# Plan: give the hole the electron's mass

In n-type GaAs, donor electrons screen the interactions that set the band-edge energies. For a model with parabolic bands, zero temperature and evenly spread donor charge, the figure sorts screening's effect on the gap by wave number $q$. Positive values narrow the gap.

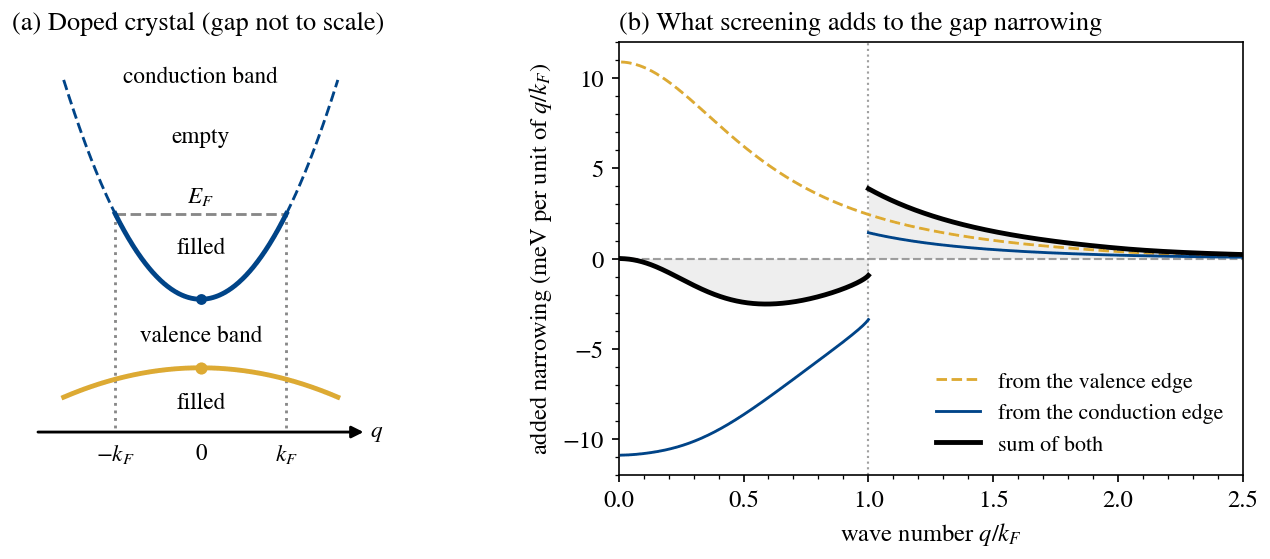

Follow the black curve to the left axis. The coloured curves explain its value there: screening raises both edges equally, so the gap between them stays put. Each edge couples to filled states of its own band, where weakened exchange outweighs attraction by the screening cloud. Beyond $k_F$ the conduction states are empty. Only the attraction remains for that edge, and blue changes sign.

**Next calculation:** lower the hole mass from 0.5 to 0.067 free-electron masses, the conduction electron's value. This isn't real GaAs, but it tests whether the long-wave cancellation needs unequal masses.

**Predictions**

1. Black keeps its starting value. As $q \to 0$, the recoil energy vanishes for any mass.
2. Beyond $k_F$, yellow drops onto blue, because a lighter hole recoils more. Just right of the dotted line, black should then stand at $2 \times 1.4 = 2.8$. Compare its present height.

If the starting value moves, the explanation by vanishing recoil fails.